\paragraph{Conventions.}
A planar couple joins silicon on the left to germanium on the right. It is treated as a model system: one phase, constant temperature and pressure, all volume change taken up along $x$, and both ends still unreacted at time $t$. $N$ is the mole fraction of germanium, $V_m(N)$ the molar volume, and $N^-$ and $N^+$ are the end compositions at $x\to-\infty$ and $x\to+\infty$. The normalised composition
\begin{equation}
Y=\frac{N-N^-}{N^+-N^-}
\end{equation}
is assumed to rise smoothly from 0 to 1, with tails that vanish faster than $1/|x|$. A star marks the plane $x^*$ where the interdiffusion coefficient $D$ is wanted. The Sauer--Freise formula reads
\begin{equation}
D(Y^*)=\frac{V_m^*}{2t\,(dY/dx)^*}\left[(1-Y^*)\int_{-\infty}^{x^*}\frac{Y}{V_m}\,dx+Y^*\int_{x^*}^{\infty}\frac{1-Y}{V_m}\,dx\right].
\end{equation}

\paragraph{Which flux defines $D$?}
Let $J_B$ be the molar flux of germanium and $J$ the total molar flux. The definition is
\begin{equation}
J_B-NJ=-\frac{D}{V_m}\frac{\partial N}{\partial x}.
\end{equation}
A frame moving at another velocity adds $vN/V_m$ to $J_B$ and $v/V_m$ to $J$, so the left side does not change. $D$ is taken to depend on $N$ alone.

\paragraph{Where does the Matano plane go?}
Take the two densities $p=Y/V_m$ and $q=(1-Y)/V_m$. Both are fixed linear combinations of the molar concentrations, so both are conserved, with fluxes
\begin{equation}
J_p=\frac{J_B-N^-J}{N^+-N^-},\qquad J_q=\frac{N^+J-J_B}{N^+-N^-}.
\end{equation}
Measure $x$ from the original contact plane, in a frame tied to the left end. The step-like start contains no length, so $p$ and $q$ depend on $x/\sqrt t$, and conservation gives $\partial J_p/\partial x=(x/2t)\,\partial p/\partial x$, likewise for $q$. An unreacted end can only drift as a whole, which makes $J_p$ vanish on the left, where $p=0$, and $J_q$ vanish on the right, where $q=0$. Integration by parts yields
\begin{equation}
J_p^*=\frac{1}{2t}\left[x^*p^*-\int_{-\infty}^{x^*}p\,dx\right],\qquad
J_q^*=\frac{1}{2t}\left[x^*q^*+\int_{x^*}^{\infty}q\,dx\right].
\end{equation}
In $(1-Y^*)J_p^*-Y^*J_q^*$ the terms with $x^*$ cancel, because $(1-Y^*)p^*=Y^*q^*$. The same combination equals $(J_B-NJ)^*/(N^+-N^-)=-D\,(dY/dx)^*/V_m^*$, and the formula follows. No assumption about the shape of $V_m(N)$ was used beyond smoothness and a positive value.

\paragraph{When may den Broeder's form be used?}
Let $C$ be the germanium concentration $N/V_m$, normalised to run from 0 to 1; its end values must differ. Den Broeder's form is
\begin{equation}
D=\frac{1}{2t\,(dC/dx)^*}\left[(1-C^*)\int_{-\infty}^{x^*}C\,dx+C^*\int_{x^*}^{\infty}(1-C)\,dx\right].
\end{equation}
If the partial molar volumes are constant, $V_m$ is linear in $N$. With end values $V^-$ and $V^+$ one then finds
\begin{equation}
C=\frac{YV^+}{V_m},\qquad 1-C=\frac{(1-Y)V^-}{V_m},\qquad \frac{dC}{dY}=\frac{V^+V^-}{V_m^2}.
\end{equation}
Substitution turns den Broeder's form into that of Sauer and Freise.

\paragraph{What does $V_m$ do to the answer?}
Define the weight $K=(1-Y^*)Y$ for $x<x^*$ and $K=Y^*(1-Y)$ for $x>x^*$. It is not negative. For a fixed profile $Y(x)$, let $D_c$ be the result with constant $V_m$. Then
\begin{equation}
\frac{D}{D_c}=\frac{\int K\,(V_m^*/V_m)\,dx}{\int K\,dx}=\left\langle\frac{V_m^*}{V_m}\right\rangle .
\end{equation}
A common factor in all molar volumes cancels.

\paragraph{Question.}
A couple with $N^-=0$ and $N^+=1$ is annealed for 3600 s. Its profile is $Y=\tfrac12[1+\operatorname{erf}(u)]$ with $u=x/w$ and an assumed width $w$ of 40 nm. With constant $V_m$ the bracket, without its volume factor, is $w\,(dY/du)^*/2$, so $D=D_0=w^2/4t$, or 0.111 nm$^2$/s, at every composition. One item is now changed at a time, with everything else in the evaluation kept. How does $D$ respond?

\paragraph{Change 1: the depth origin moves by 3 nm.}
\emph{Reasoning.} The integrals and the slope move with the profile, so $D$ at a given $Y^*$ stays put.
\emph{Calculation.} Replacing $x$ by $x+b$ is a change of integration variable; the effect is zero.

\paragraph{Change 2: all depths are multiplied by 1.05.}
\emph{Reasoning.} The integrals grow by this factor and the slope falls by it, so $D$ rises with its square.
\emph{Calculation.} $D$ rises by 10.25 \% at every composition.

\paragraph{Change 3: the molar volume grows towards germanium.}
Let $V_m\propto1+\beta Y$ with an assumed $\beta=$ 0.1.

\emph{Reasoning.} At $x^*=w/2$ the part of the profile left of the plane, where $V_m<V_m^*$, carries 65.5 \% of the weight. This suggests a rise. Since $V_m^*/V_m\le1+\beta Y^*$, the rise cannot exceed 7.60 \%. At $-w/2$ the roles of the two sides are exchanged, which suggests a fall.

\emph{Calculation.} To first order in $\beta$ the relative change is $\beta(Y^*-\langle Y\rangle)$. With $\Phi=\tfrac12[1+\operatorname{erf}(\sqrt2\,u)]$ and $Y'=dY/du$, integration by parts gives
\begin{equation}
\begin{aligned}
\int_{-\infty}^{u}Y^2\,du&=uY^2+YY'-\frac{\Phi}{\sqrt{2\pi}},\\
\int_{u}^{\infty}Y(1-Y)\,du&=-uY(1-Y)-\left(\tfrac12-Y\right)Y'+\frac{1-\Phi}{\sqrt{2\pi}},
\end{aligned}
\end{equation}
and therefore
\begin{equation}
\frac{D-D_0}{D_0}\simeq\frac{\beta}{\sqrt2}\,e^{u^2}\left[\operatorname{erf}(\sqrt2\,u)-\operatorname{erf}(u)\right].
\end{equation}
For $\beta>0$ this has the sign of $u$ and vanishes at the middle. At $w/2$ it gives 1.47 \%. The full integrals give 1.45 \% at $w/2$ and −1.36 \% at $-w/2$. Den Broeder's form returns the same values, because $V_m$ is linear in $N$.

Change 3 is plotted across the profile for $\beta=$ 0.1, with the full integrals beside the first-order formula. $D$ falls on the silicon side and rises on the germanium side, and on each side the change passes through a largest size before it shrinks again towards the end of the couple. The first-order curve follows the full result closely but somewhat overstates both the fall and the rise at their largest.

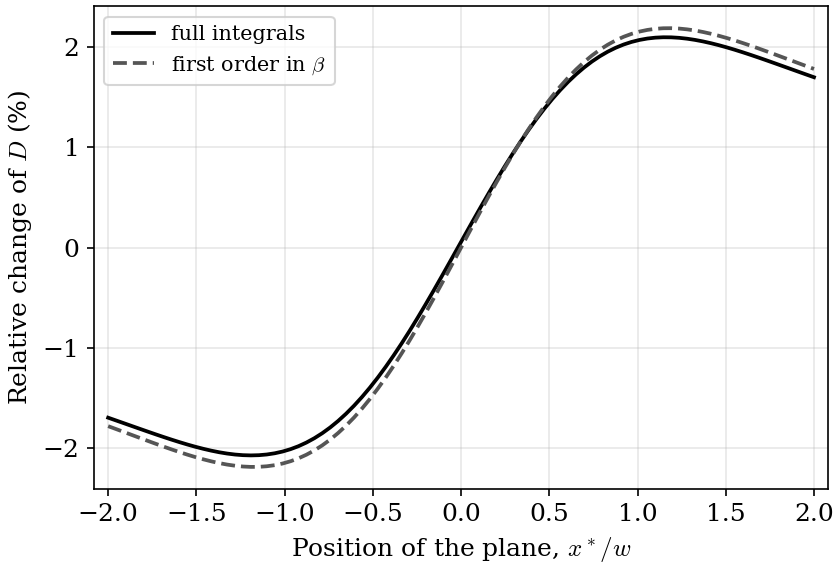

\paragraph{Change 4: the molar volume bulges in the middle.}
Let $V_m=V_0[1+\omega Y(1-Y)]$ with an assumed $\omega=$ 0.1, and take $x^*=0$.

\emph{Reasoning.} The plane sits at the largest molar volume, so $V_m^*/V_m$ lies between 1 and $1+\omega/4$. $D$ must rise, by less than 2.50 \%.

\emph{Calculation.} The Sauer--Freise integrals give a rise of 0.613 \%.

\paragraph{What if den Broeder's form is used in Change 4?}
\emph{Reasoning.} Here $C=YV_0/V_m$, but $1-C$ exceeds $(1-Y)V_0/V_m$ by $1-V_0/V_m$. The right-hand integral is too large, and so is $D$.

\emph{Calculation.} At $x^*=0$ the slope is $(dC/dx)^*=(V_0/V_m^*)(dY/dx)^*$ and $C^*=V_0/(2V_m^*)$. By symmetry the remaining parts of the two integrals are equal and reproduce the Sauer--Freise value. The surplus is
\begin{equation}
\frac{D_{\mathrm{dB}}-D_{\mathrm{SF}}}{D_0}=\frac{\sqrt\pi}{w}\int_0^\infty\left(1-\frac{V_0}{V_m}\right)dx\simeq\frac{\omega}{2\sqrt2},
\end{equation}
the last form being first order in $\omega$. The integral gives a surplus of 3.47 \% of $D_0$, so den Broeder's form reports a rise of 4.09 \% where the volume law in force gives 0.613 \%. In this example the error of using den Broeder's form is larger than the response being sought.